Smallest model that gives the standard quantum limit on mechanical resonance?

QUESTION

I want to read the motion of a silicon optomechanical crystal continuously, at its mechanical frequency. More laser light lowers the imprecision of the readout, but it also raises the force noise on the crystal. I have been given the bound S_imp S_FF ≥ ħ²/4 and the claim that the added displacement noise cannot go below ħ|χ(ω)|. Is there a model with very few modes in which I can watch this number come out, factor included? And is it the whole zero-point noise on resonance, or half of it?

ANSWER

One mechanical mode and one optical mode are enough. At the best photon number their added noise is ħ|χ(ω)|, and at the mechanical frequency this is the whole zero-point noise.

Conventions

Fourier transforms are f(ω) = ∫ f(t) exp(iωt) dt. Spectra are symmetrised and two-sided, so the integral of S(ω) dω/2π over all positive and negative ω is the variance. The mechanical mode has mass m, frequency Ω and damping force −mΓ dx/dt, hence

x(ω) = χ(ω) F(ω), χ(ω) = 1 / [m(Ω² − ω² − iΓω)].

The model

The optical mode a has frequency ω_c − Gx and loses energy at the rate κ through a single port, where it is also driven and read. The interaction is −ħG x a†a. Write a = ā + d in the frame of the laser, with ā real and n = ā² the mean photon number. The term in ā² is a constant force, which shifts the rest position; x is counted from there, and the laser is tuned to the optical resonance at that position. The model keeps the term linear in d and drops the one in d†d:

H_int = −ħGā x (d + d†).

With the quadratures X = d + d† and Y = −i(d − d†), the equations of motion are

dX/dt = −(κ/2) X + √κ X_in
dY/dt = −(κ/2) Y + 2Gā x + √κ Y_in
F_ba = ħGā X
Y_out = Y_in − √κ Y.

Position enters Y and the force comes from X. Since X does not contain x, the light leaves χ unchanged.

The input is vacuum noise: X_in and Y_in each have spectrum 1, and their symmetrised cross-spectrum is zero.

Solving it

The first equation gives X = √κ X_in / (κ/2 − iω). The back-action force therefore has the spectrum

S_FF = ħ²G²n κ / (κ²/4 + ω²).

The second equation and the output relation give

Y_out = −[(κ/2 + iω) Y_in + 2Gā√κ x] / (κ/2 − iω).

Multiply the record by −(κ/2 − iω)/(2Gā√κ), so that x appears with coefficient 1:

x_est = x + (κ/2 + iω) Y_in / (2Gā√κ).

The second term is the imprecision, with spectrum

S_imp = (κ²/4 + ω²) / (4G²n κ).

The photon number, the coupling and the cavity response cancel in the product:

S_imp S_FF = ħ²/4 at every ω.

The model thus sits on the boundary of your inequality, for any ratio of κ to Ω.

The added noise is what the measurement contributes to x_est, namely imprecision plus the motion driven by back-action:

S_add = S_imp + |χ|² S_FF.

The first term falls as 1/n and the second grows as n. Their sum is smallest where they are equal, at

n_best(ω) = (κ²/4 + ω²) / (2G²κ ħ|χ(ω)|).

Each term is then ħ|χ|/2, and the sum is ħ|χ(ω)|.

Comparison with the general statement

Take any linear detector whose imprecision and back-action are uncorrelated, which leaves χ unchanged, and which obeys S_imp S_FF ≥ ħ²/4. Completing the square gives

S_add = (√S_imp − |χ|√S_FF)² + 2|χ|√(S_imp S_FF) ≥ ħ|χ|.

Equality needs two things: the balance S_imp = |χ|² S_FF, and a detector with S_imp S_FF = ħ²/4. The two-mode model supplies the second at every photon number, so choosing n supplies the first.

Loss shows why balance alone is not enough. Let a fraction η of the output light reach the detector, with independent vacuum noise filling the rest. The detected quadrature is √η Y_out + √(1 − η) Y_v. Rescaling it to unit response in x turns S_imp into S_imp/η, while S_FF stays as it was. The product is now ħ²/(4η), and the balanced minimum is ħ|χ|/√η, reached at n_best/√η.

Whole zero-point noise or half?

For a mechanical bath in equilibrium at zero temperature, the fluctuation-dissipation theorem gives the zero-point spectrum

S_zp(ω) = ħ|Im χ(ω)|.

At ω = Ω, χ is purely imaginary, so

ħ|χ(Ω)| = S_zp(Ω) = ħ/(mΩΓ) = 2x_zp²/Γ, with x_zp² = ħ/(2mΩ).

It is the whole zero-point noise at the line centre. The record then contains twice S_zp(Ω): one part from the oscillator and its bath, one from the measurement. Half of the added part is imprecision and half is back-action, which is where a "half" can slip in.

Away from resonance the two quantities separate:

ħ|χ| / S_zp = √[1 + (Ω² − ω²)²/(Γω)²].

With one-sided spectra every S doubles. The bound becomes ħ², the minimum becomes 2ħ|χ|, and the zero-point noise doubles too, so the comparison on resonance is unchanged.

Numbers for a model crystal

All parameters here are assumed values for a model device:

Ω/2π = 5 GHz
Γ/2π = 50 kHz
m = 1 × 10⁻¹⁶ kg
κ/2π = 1 GHz
single-photon coupling G x_zp/2π = 1 MHz
laser wavelength = 1550 nm

They give x_zp = 4.10 × 10⁻¹⁵ m. On resonance the minimum added noise is

ħ|χ(Ω)| = 1.07 × 10⁻³⁴ m²/Hz,

whose square root is 1.03 × 10⁻¹⁷ m/√Hz.

With g₀ = G x_zp, the best photon number at ω = Ω becomes

n_best = (κ²/4 + Ω²) Γ / (4g₀²κ) = 316.

The steady-state field obeys n = 4P/(κħω_L), where P is the power entering the port and ω_L is the laser frequency. The optimum therefore takes P = 63.5 nW.

Changing the photon number shows the trade, in units of ħ|χ(Ω)|:

n = n_best/4: imprecision 2.000, back-action 0.125, sum 2.125
n = n_best: imprecision 0.500, back-action 0.500, sum 1.000
n = 4n_best: imprecision 0.125, back-action 2.000, sum 2.125

Four times too much light costs as much as four times too little, because S_add/ħ|χ| = (r + 1/r)/2 with r = n/n_best.

Photon number, in units of n_best, is varied in the plot of imprecision, back-action and their sum at ω = Ω, with the device parameters above held fixed and all the output light detected. The falling imprecision and the rising back-action cross at n = n_best, and there the sum touches its minimum, ħ|χ(Ω)|.

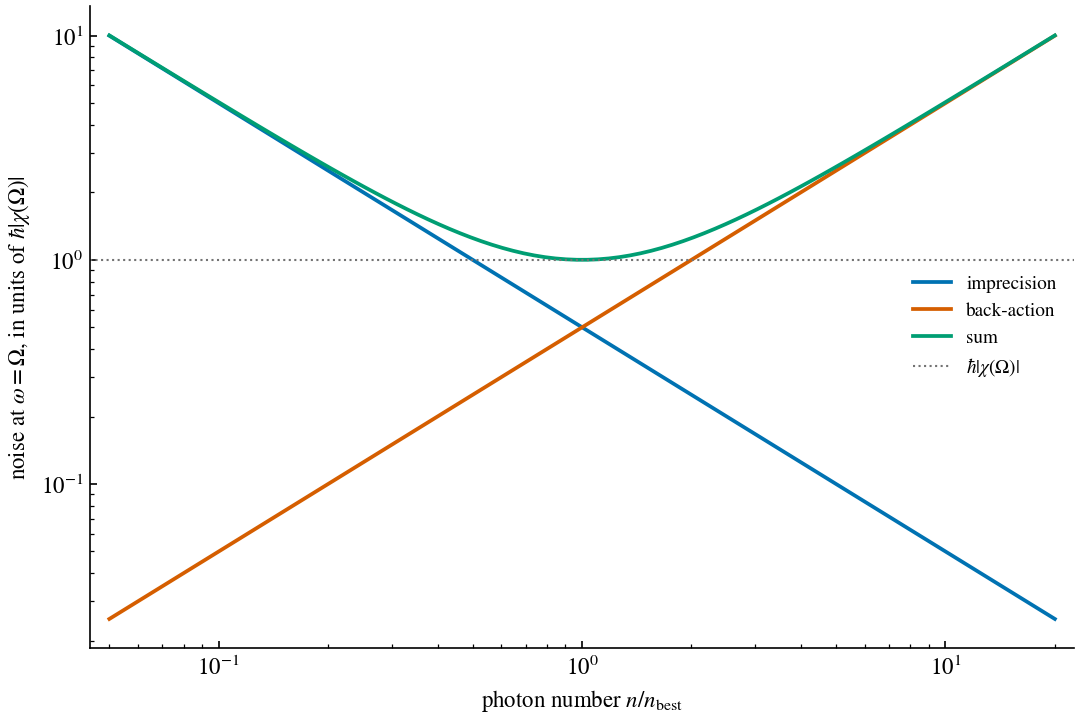

With an assumed detection efficiency η = 0.5, the best sum rises to 1.414, at 446 photons.

Ten linewidths above resonance, at ω = Ω + 10Γ, the minimum ħ|χ(ω)| is 20.0 times the zero-point noise at that same frequency. The equality you asked about belongs to ω = Ω; the bound ħ|χ(ω)| holds at each frequency under the premises above.